Student: Here is my setting. Electrons of kinetic energy T = 300 keV cross a thin slice of boron-doped silicon. One of them meets a boron nucleus, Z = 5, and leaves at θ = 120° to the beam. If I change one thing, which way does the cross section move, and how far?

Lecturer: Let us ask that for five changes, each made from your starting energy.

(a) The boron nucleus is replaced by a silicon nucleus, Z = 14.
(b) T is raised to 600 keV at the same angle.
(c) The detector is moved to the backward direction, θ = π.
(d) T is raised to 600 keV at the same momentum transfer, instead of the same angle.
(e) The electron is replaced by a positron.

For each one you commit to a sign and a rough size before we calculate.

Student: Then I need the premises first.

Lecturer: The nucleus is a fixed, spinless point charge Ze without screening electrons. The projectile is a Dirac particle of mass m, treated in first Born approximation. The beam is unpolarised and the final spin is not recorded. I write p for the momentum, E = T + mc² for the total energy, β = v/c = pc/E, γ = E/(mc²), and α for the fine-structure constant. The result is

dσ/dΩ = [Zαħ / (2pβ sin²(θ/2))]² · [1 − β² sin²(θ/2)].   (1)

Student: I won't predict anything from a formula I can't rebuild. Where does the first bracket come from?

Lecturer: From the golden rule. The potential energy is V = −Zαħc/r. Its Fourier integral, taken as the limit of a screened potential whose screening is removed, is

W = ∫ V exp(−i q·r/ħ) d³r = −4πZαħ³c/q², with q = 2p sin(θ/2).

The density of final states per unit solid angle and volume is pE/[c²(2πħ)³]. The incident flux per unit density is v = pc²/E. Let u and u′ be the initial and final spinors, normalised to u†u = 1. Then

dσ/dΩ = (2π/ħ) |W|² |u′†u|² · pE/[c²(2πħ)³] · E/(pc²)
      = E²|W|² |u′†u|² / (4π²ħ⁴c⁴).

Insert W and use E/c = p/β. The factor in front of |u′†u|² becomes the first bracket of (1), squared.

Student: And the second bracket is |u′†u|², summed over final spins and averaged over initial ones?

Lecturer: Yes, and helicity states make it short. For helicity λ = ±1 the spinor has upper part Nχ and lower part Nλκχ, where

κ = pc/(E + mc²),   N² = (E + mc²)/(2E),   κ² = (E − mc²)/(E + mc²).

The overlap is therefore u′†u = N²(1 + λλ′κ²) χ′†χ. For equal helicities N²(1 + κ²) = 1 and |χ′†χ| = cos(θ/2). For opposite helicities N²(1 − κ²) = mc²/E = 1/γ and |χ′†χ| = sin(θ/2). The two probabilities are

non-flip: cos²(θ/2),   flip: sin²(θ/2)/γ².

Both initial helicities give the same pair, so the average changes nothing. Since 1/γ² = 1 − β², the sum is 1 − β² sin²(θ/2).

Student: Every energy-dependent piece of (1) contains p or β, and they move together. That makes it awkward to reason with.

Lecturer: So remove β. From E² = p²c² + m²c⁴ we get 1/β² = 1 + μ², with μ = mc/p. Pulling 1/β² into the second bracket gives

dσ/dΩ = [Zαħ / (2p sin²(θ/2))]² · [cos²(θ/2) + μ²].   (2)

Here Z, angle and momentum are easy to follow. One caution: the cos² term in (2) is not the non-flip part by itself, because the factor 1/β² has been redistributed.

Student: What is the starting value?

Lecturer: At 300 keV, β = 0.777 and μ = 0.811. At 120° the cross section is 52.8 fm² per steradian. The flipped share of the scattered electrons is

f = [sin²(θ/2)/γ²] / [1 − β² sin²(θ/2)] = μ² sin²(θ/2) / [cos²(θ/2) + μ²],

which is 0.544 here. Now change (a). Your prediction?

Student: Silicon has the larger charge, so the cross section rises. The amplitude is proportional to Z, so the rise goes as Z². But a stronger field should also flip more spins, so I expect f to rise too.

Lecturer: The first half follows from (2). Test the second half against the derivation: where does Z enter?

Student: In W. The spinors are free-particle spinors, so they don't know Z. Both helicity channels are multiplied by the same factor, and f stays put.

Lecturer: Right. The calculation gives a factor (14/5)² = 7.84, which takes the cross section to 414 fm² per steradian. The flipped share remains 0.544.

Student: Change (b). The energy doubles. Rutherford scattering goes as one over energy squared, so I say the cross section drops to a quarter.

Lecturer: That rule belongs to the nonrelativistic limit, where pv = 2T. Use (2) instead. Let the momentum grow by a factor r > 1. What happens to each bracket?

Student: The squared prefactor falls by r². In the second bracket μ² falls by r², while cos²(θ/2) stays. So the second bracket falls too, but by no more than r².

Lecturer: That is already a two-sided prediction:

1/r⁴ ≤ (new cross section)/(old cross section) ≤ 1/r².

Now find r.

Student: With p²c² = T(T + 2mc²), doubling T gives r² = 4(T + mc²)/(T + 2mc²), where T is the old energy. That lies between 2 and 4. Here it is 2.45.

Lecturer: So the ratio must lie between 0.166 and 0.408. Equation (2) at 120° gives 0.233. The cross section falls to 12.3 fm² per steradian.

Student: What about the flipped share? Faster electrons feel a stronger magnetic field in their own frame. That ought to turn more spins over.

Lecturer: Follow the helicity, because that is what f counts. The flip amplitude carries the factor mc²/E, which decreases as E increases. The non-flip amplitude stays at cos(θ/2). At fixed angle f must therefore fall. It goes from 0.544 to 0.388.

Student: Doubling is a big step. Suppose the accelerating voltage merely drifts, and T rises by 1 %.

Lecturer: Then use logarithmic slopes. From (2),

d ln(dσ/dΩ)/d ln p = −2 − 2μ²/[cos²(θ/2) + μ²],

and from p²c² = T(T + 2mc²),

d ln p/d ln T = (T + mc²)/(T + 2mc²).

Their product at your starting point is −2.12. The linear prediction is a fall of 2.12 %. Evaluating (2) at both energies gives a fall of 2.08 %. The difference comes from the curvature of the cross section as a function of T.

Student: Change (c), the backward direction. I predict the sin⁴ factor and nothing else.

Lecturer: Consider the angular momentum along the beam axis. A particle whose momentum lies along that axis has no orbital angular momentum about it. The potential is central, so the total component along the axis is conserved. What does that say about the spin for θ = π?

Student: The spin component along the axis must be the same before and after. But the momentum has reversed. So the helicity has reversed: backward scattering is pure flip.

Lecturer: And the flip probability carries 1/γ². So there are two reductions. Moving from 120° to θ = π multiplies the squared prefactor in (1) by sin⁴(θ₁/2), where θ₁ is the old angle. That factor is 0.562. The spin bracket drops as well, from 1 − β² sin²(θ₁/2) to 1 − β², which is a factor 0.725. The product is 0.408.

Student: So your spin factor costs me something beyond the classical angle dependence. But people say backscattering vanishes as β tends to 1. By (2) the cross section at any fixed angle falls to zero when I keep raising p. What is special about backward?

Lecturer: A fair objection, and it shows that one must say what is held fixed. Set θ = π in (2):

dσ/dΩ = [Zαħmc/(2p²)]².   (3)

Hold p fixed and let m tend to zero, so that β tends to 1. The backward value goes to zero. At any other nonzero angle the value tends to [Zαħ/(2p sin²(θ/2))]² cos²(θ/2), which stays finite.

Student: My electron has a fixed mass, though. I can raise T and nothing else.

Lecturer: Then compare two directions. The backward value divided by the value at θ₁ is

sin⁴(θ₁/2) · μ² / [cos²(θ₁/2) + μ²].

For θ₁ < π this tends to zero as μ does. At 300 keV the ratio is 0.408, and at 600 keV it is 0.291. Backward scattering loses ground against your original direction.

Student: Equation (3) also tells me that change (b), done at θ = π, would reach the lower limit 1/r⁴.

Lecturer: It does, because cos²(θ/2) = 0 there and the whole second bracket scales as 1/r². The backward cross section would fall to 0.166 of its value.

Student: Now (d). I raise T again, but hold q instead of θ. The faster electron has less time near the nucleus. I say the cross section falls, whatever q is.

Lecturer: First we need the matching observable. At fixed q the angle changes with energy, so count electrons per interval of q². With q² = 4p² sin²(θ/2), integration over the azimuth gives dΩ = (π/p²) d(q²). Equation (1) then becomes

dσ/d(q²) = [4π(Zαħ)²/q⁴] · [1/β² − q²/(4p²)].

Your argument concerns 1/β², which does fall as T rises. What does the other term do?

Student: It is subtracted, and it shrinks when p grows. So it pushes the cross section up. In words: the same q now needs a smaller angle, and at a smaller angle the spin suppression is weaker. But surely that is the weaker effect?

Lecturer: Put 1/β² = 1 + m²c²/p² into the bracket:

dσ/d(q²) = [4π(Zαħ)²/q⁴] · [1 + (m²c² − q²/4)/p²].   (4)

Student: The two effects have the same dependence on p! So the sign is decided by q alone. Below q = 2mc the cross section falls with energy, above it the cross section rises, and at q = 2mc it does not respond.

Lecturer: That is the prediction. Check that the upper region can be reached.

Student: The largest q is 2p, so I need p > mc. With p²c² = T(T + 2mc²) that means T > (√2 − 1)mc², or 212 keV. My 300 keV is above that.

Lecturer: Then take two cases. As p grows without limit, the bracket in (4) tends to 1, and it moves there in one direction. This bounds the size before you calculate.

For q = mc the bracket starts at 1.49. The ratio of new to old must lie between 0.669 and 1. The calculation gives 0.804, a fall.

For q = 2.4 mc the bracket starts at 0.710. The ratio must lie between 1 and 1.41. The calculation gives 1.24, a rise.

The curve for q = mc falls towards 1, the one for q = 2.4 mc rises towards 1, and the one for q = 2mc stays level between them. Each curve shows the bracket in (4) as T increases from your 300 keV, with q held fixed. The vertical line marks the doubled energy, 600 keV.

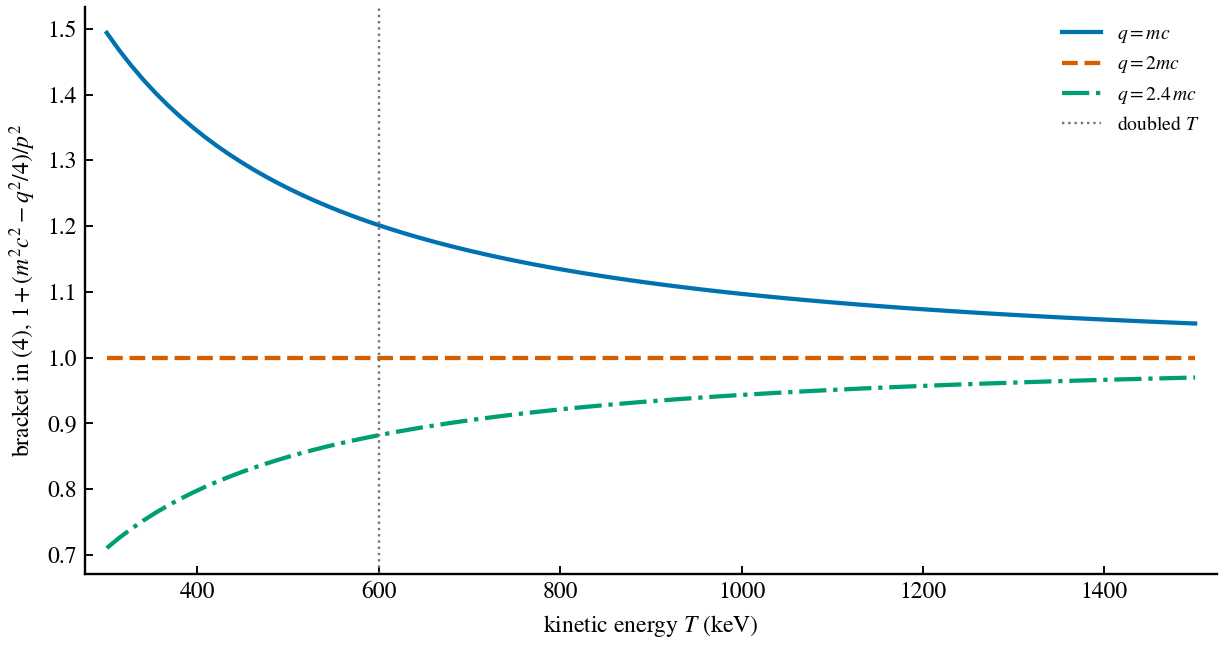

Student: In the second case, how far does the detector have to move?

Lecturer: From sin(θ/2) = q/(2p), the angle goes from 154° to 76.9°. So (b) and (d) both raise the energy, and yet the answers can have opposite signs. In (b) the angle is held and q grows with p. In (d) q is held and the angle shrinks.

Student: Last one, (e). A positron is repelled by the nucleus and an electron is attracted. The forces are opposite, so the cross sections must differ.

Lecturer: Which quantity in the derivation changes?

Student: V changes sign, so W changes sign. Then |W|² is the same. The mass is the same, so p and β are the same at equal T. The ratio is 1, and f is unchanged.

Lecturer: That is the prediction of this result, and its premise matters. In first Born approximation the amplitude is linear in V. A second-order amplitude is quadratic in V and keeps its sign. Its interference with the first-order amplitude would be odd in the charge, and (1) does not contain that term.

Student: So a measured difference between the two would not contradict Dirac's equation.

Lecturer: Not by itself, since the truncation at first order is a separate premise. Now collect your answers as ratios of new to old cross section.

Student:
(a) Boron to silicon: up, × 7.84.
(b) T doubled at fixed angle: down, × 0.233.
(c) Detector moved to θ = π: down, × 0.408.
(d) T doubled at fixed q, per interval of q²: down, × 0.804, for q = mc; up, × 1.24, for q = 2.4 mc.
(e) Electron to positron: unchanged, × 1.

Lecturer: And the flipped share?

Student: Unchanged in (a) and (e), since the spinors contain neither Z nor the sign of V. Down in (b), from 0.544 to 0.388. Up to 1 in (c), because backward scattering is pure flip. For (d) I need f at fixed q. With sin²(θ/2) = q²/(4p²), the flip probability is q²/(4p²γ²), which falls with energy. The non-flip probability 1 − q²/(4p²) rises. So f falls for both values of q, even where the cross section itself goes up.